## Thermal resistance of a black sphere smaller than the phonon mean free path

### Premises and result

A sphere of radius $a$ is embedded in an infinite medium and held at $T_0+\Delta T$. Far from the sphere the medium has the temperature $T_0$. The thermal resistance is $R=\Delta T/Q$, where $Q$ is the steady heat flow out of the sphere. The premises are:

1. The medium is gray: its phonons have one speed $v$, one mean free path $\Lambda$ and the heat capacity $c$ per volume.
2. Scattering conserves energy and makes the new direction isotropic. Free paths are exponentially distributed with mean $\Lambda$.
3. The sphere is isothermal and black: it absorbs every incident phonon and emits the equilibrium distribution of its own temperature.
4. $\Delta T$ is small enough for $c$, $v$ and $\Lambda$ to be constants, so the transport problem is linear.

With the bulk conductivity $k$ and $\varepsilon=a/\Lambda$, the result is

$$R=\frac{\Lambda}{3\pi k a^2}\left[1+\frac{a}{3\Lambda}+o\!\left(\frac a\Lambda\right)\right],\qquad \varepsilon\to0 .$$

At fixed $k$ and $\Lambda$, $R$ therefore grows as $1/a^2$ when $a\to0$.

### Bulk conductivity

Let $\theta$ be the phonon energy per volume and direction, expressed as a temperature, and let $\eta$ be the cosine between the phonon direction and a uniform gradient $g=dT/dx$. The steady transport equation is $\eta\,\partial_x\theta=(T-\theta)/\Lambda$, where $T$ is the directional mean of $\theta$. Its solution is $\theta=T-\Lambda\eta g$. The heat flux is

$$q=\frac{cv}{2}\int_{-1}^{1}\eta\,\theta\,d\eta=-\frac{cv\Lambda}{3}\,g ,\qquad\text{so}\qquad k=\frac{cv\Lambda}{3}.$$

### Reduction to a return probability

A sphere and medium both at $T_0$ exchange no net heat. By linearity, it suffices to follow the excess energy that the sphere emits because of $\Delta T$. With $\beta$ the angle to the outward normal, the excess emission per area is

$$cv\,\Delta T\,\frac12\int_0^{\pi/2}\cos\beta\,\sin\beta\,d\beta=\frac{cv\,\Delta T}{4}.$$

The whole surface emits $\pi a^2cv\,\Delta T$. Let $P$ be the probability that an emitted phonon packet returns to the sphere, where it is absorbed. Then $Q=\pi a^2cv\,\Delta T\,(1-P)$, and $cv=3k/\Lambda$ gives

$$R=\frac{R_b}{1-P},\qquad R_b=\frac{1}{\pi a^2cv}=\frac{\Lambda}{3\pi k a^2}. \tag{1}$$

The remaining task is to find $P$ to first order in $\varepsilon$.

### One flight to the sphere

Let $S(r)$ be the probability that a packet, just scattered at distance $r$ from the centre, reaches the sphere in its next flight. A ray from this point that meets the surface at angle $\beta$ to the normal has the length

$$s=\sqrt{r^2-a^2\sin^2\beta}-a\cos\beta .$$

By the sine rule, the cosine of its angle to the inward radius is $\eta=\sqrt{1-a^2\sin^2\beta/r^2}$. Averaging the survival factor $e^{-s/\Lambda}$ over all directions, with weight $d\eta/2$, gives

$$S(r)=\frac12\int_0^{\pi/2}\frac{a^2\sin\beta\cos\beta}{r\sqrt{r^2-a^2\sin^2\beta}}\;e^{-s/\Lambda}\,d\beta . \tag{2}$$

At fixed $\beta$, $ds=r\,dr/\sqrt{r^2-a^2\sin^2\beta}$. Hence

$$\int S\,d^3r=2\pi a^2\int_0^{\pi/2}\sin\beta\cos\beta\,d\beta\int_0^\infty e^{-s/\Lambda}ds=\pi a^2\Lambda . \tag{3}$$

The same rays, run backwards, describe emission. Unscattered phonons from the sphere have the excess energy density $c\,\Delta T\,S(r)$, and they scatter at the rate $v/\Lambda$. Division by the emitted power shows that the first scattering point has the probability density $S(r)/(\pi a^2\Lambda)$, which equation (3) normalises to one.

Let $H(r)$ be the probability that a packet scattered at $r$ ever reaches the sphere. Then

$$P=\frac{1}{\pi a^2\Lambda}\int S\,H\,d^3r,\qquad H=\sum_{n=0}^{\infty}K^nS . \tag{4}$$

Here $K$ is the integral operator for one flight between two scattering points outside the sphere, and $n$ counts the further scatterings before the hit. The kernel of $K$ is $e^{-d/\Lambda}/(4\pi\Lambda d^2)$ for points at distance $d$ whose connecting line misses the sphere, and zero otherwise.

### Return after one scattering

The term $n=0$ is

$$P_1=\frac{1}{\pi a^2\Lambda}\int S^2\,d^3r .$$

Since $e^{-s/\Lambda}\le1$, $S$ is at most the fraction of directions that point at the sphere, $\tfrac12\bigl(1-\sqrt{1-a^2/r^2}\bigr)$. With $r=au$ and then $u=\cosh t$,

$$P_1\le\varepsilon\int_1^\infty\!\left(u-\sqrt{u^2-1}\right)^2du=\varepsilon\int_0^\infty e^{-2t}\sinh t\,dt=\frac{\varepsilon}{2}\left(1-\frac13\right)=\frac\varepsilon3 .$$

For a lower bound, differentiate the path length:

$$\frac{\partial s}{\partial\beta}=a\sin\beta\left(1-\frac{a\cos\beta}{\sqrt{r^2-a^2\sin^2\beta}}\right)\ge0 .$$

The longest path is thus the tangent, $s\le\sqrt{r^2-a^2}=a\sinh t$. It follows that

$$\varepsilon L(\varepsilon)\le P_1\le\frac\varepsilon3,\qquad L(\varepsilon)=\int_0^\infty e^{-2t}\sinh t\;e^{-2\varepsilon\sinh t}\,dt . \tag{5}$$

As $\varepsilon$ decreases to zero, the integrand of $L$ increases to $e^{-2t}\sinh t$. By monotone convergence $L\to1/3$, and therefore $P_1/\varepsilon\to1/3$.

### Returns after several scatterings

Extend $S$ by zero into the sphere, and let $A$ be the flight operator of the medium without the sphere. Its kernel is $e^{-d/\Lambda}/(4\pi\Lambda d^2)$ for all pairs of points, so it is nowhere smaller than that of $K$. All functions involved are nonnegative, which gives $\int S\,K^nS\,d^3r\le\int S\,A^nS\,d^3r$.

The operator $A$ is a convolution. In Fourier space it multiplies by

$$\hat A(q)=\int_0^\infty\frac{e^{-d/\Lambda}}{\Lambda}\,\frac{\sin qd}{qd}\,dd=\frac{\arctan y}{y},\qquad y=q\Lambda .$$

Because $\arctan y/y=\int_0^1dx/(1+x^2y^2)$, this factor decreases from 1 to 0 as $y$ runs from 0 to infinity. Summing the geometric series over $n\ge1$ and using Parseval's theorem gives

$$0\le P-P_1\le\frac{1}{\pi a^2\Lambda}\int\frac{d^3q}{(2\pi)^3}\,|\hat S(q)|^2\,g(q\Lambda),\qquad g(y)=\frac{\arctan y}{y-\arctan y}. \tag{6}$$

The function $g$ also decreases and tends to zero for $y\to\infty$. Split the integral at $q=Y/\Lambda$ with any $Y>0$:

- For $q<Y/\Lambda$, equation (3) gives $|\hat S|\le\int S\,d^3r=\pi a^2\Lambda$. This part is at most
$$\pi a^2\Lambda\,\frac{1}{2\pi^2\Lambda^3}\int_0^Yy^2g(y)\,dy=\frac{\varepsilon^2}{2\pi}\int_0^Yy^2g(y)\,dy .$$
The integral is finite because $y^2g(y)\to3$ for $y\to0$.
- For $q>Y/\Lambda$, $g\le g(Y)$. Parseval's theorem bounds this part by $g(Y)P_1\le g(Y)\,\varepsilon/3$.

Together with equation (5), this yields bounds for every $\varepsilon>0$ and $Y>0$:

$$\varepsilon L(\varepsilon)\le P\le\frac\varepsilon3\bigl[1+g(Y)\bigr]+\frac{\varepsilon^2}{2\pi}\int_0^Yy^2g(y)\,dy . \tag{7}$$

Divide by $\varepsilon$ and let $\varepsilon\to0$ at fixed $Y$. The lower bound tends to $1/3$, and the upper bound to $[1+g(Y)]/3$. Since $Y$ can be chosen as large as desired, $P/\varepsilon\to1/3$. Thus

$$P=\frac{a}{3\Lambda}+o\!\left(\frac a\Lambda\right),$$

and insertion into equation (1) proves the stated result.

### Relation to series addition

Fourier's law with a continuous temperature at the surface gives $T-T_0=Q/(4\pi kr)$, hence $R_F=1/(4\pi ka)$. Adding this to the ballistic resistance gives

$$R_F+R_b=\frac{1}{4\pi ka}\left[1+\frac43\frac\Lambda a\right]=R_b\left[1+\frac34\frac a\Lambda\right].$$

The sum has the correct leading term for $a\ll\Lambda$. Its first correction has the coefficient $3/4$ instead of $1/3$, so the sum is an interpolation formula and not the solution of the transport problem.

### Illustration: a tungsten inclusion in sapphire at 50 K

The inclusion is modelled as a black, isothermal sphere of radius $a=$ 1000 nm, and the sapphire as a gray medium. The assumed parameters of this medium are $c=$ 4 × 10⁴ J/(m³ K), $v=$ 7000 m/s and $\Lambda=$ 50000 nm. The numbers below are results of this model. They follow in order:

- The conductivity is $k=cv\Lambda/3=$ 4670 W/(m K), and the size ratio is $\varepsilon=$ 0.0200.
- The ballistic resistance is $R_b=$ 1136.8 K/W.
- The first-order result is $R_b(1+\varepsilon/3)=$ 1144.4 K/W.
- Equations (1) and (7) with $Y=$ 5 confine the resistance to the interval from 1143.6 K/W to 1149.5 K/W.

The first-order result lies inside this interval. The series sum, 1153.9 K/W, lies above it. Fourier's law alone would give $R_F=$ 17.1 K/W.

$R/R_b$, the resistance relative to its ballistic value, is plotted against the sphere radius $a$ for fixed $\Lambda=$ 50000 nm, with $Y=$ 5 in the upper bound. Throughout the plotted range the first-order result runs between the two bounds, while the series sum lies above both. All four curves approach 1 as $a$ decreases.

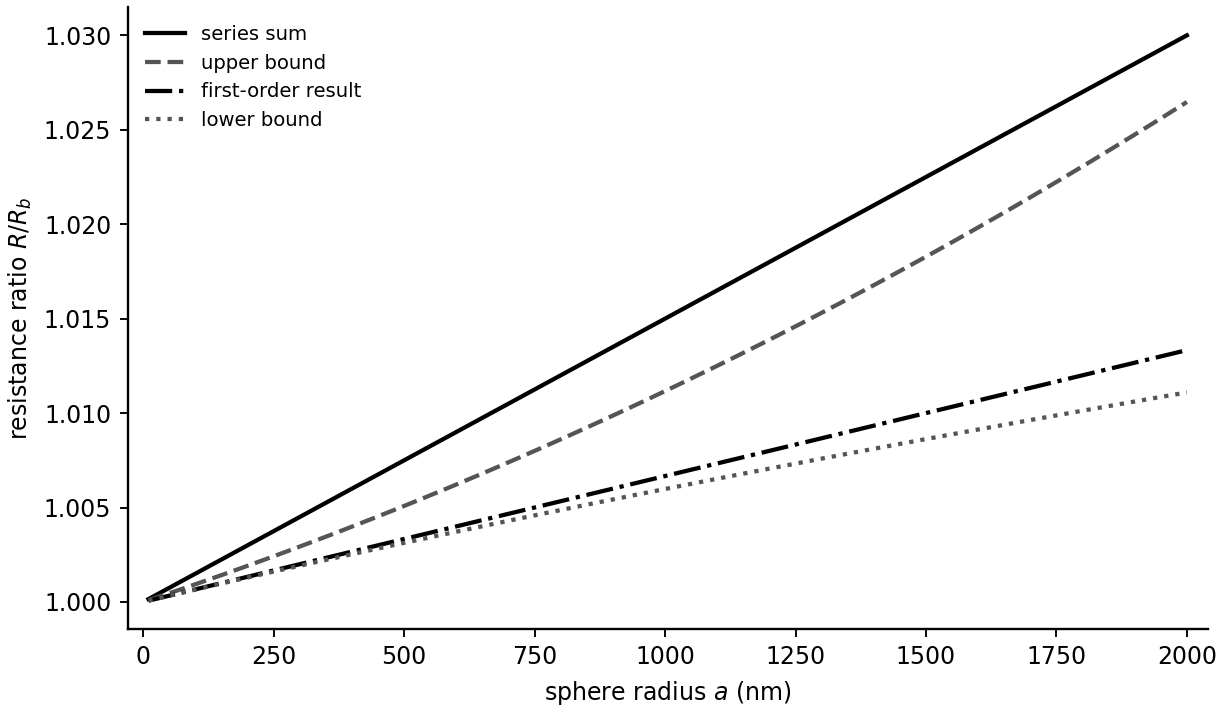

For a dissipated power of 10⁻⁵ W, the first-order temperature rise of the sphere is $\Delta T=$ 11.4 mK. This is less than one thousandth of $T_0$.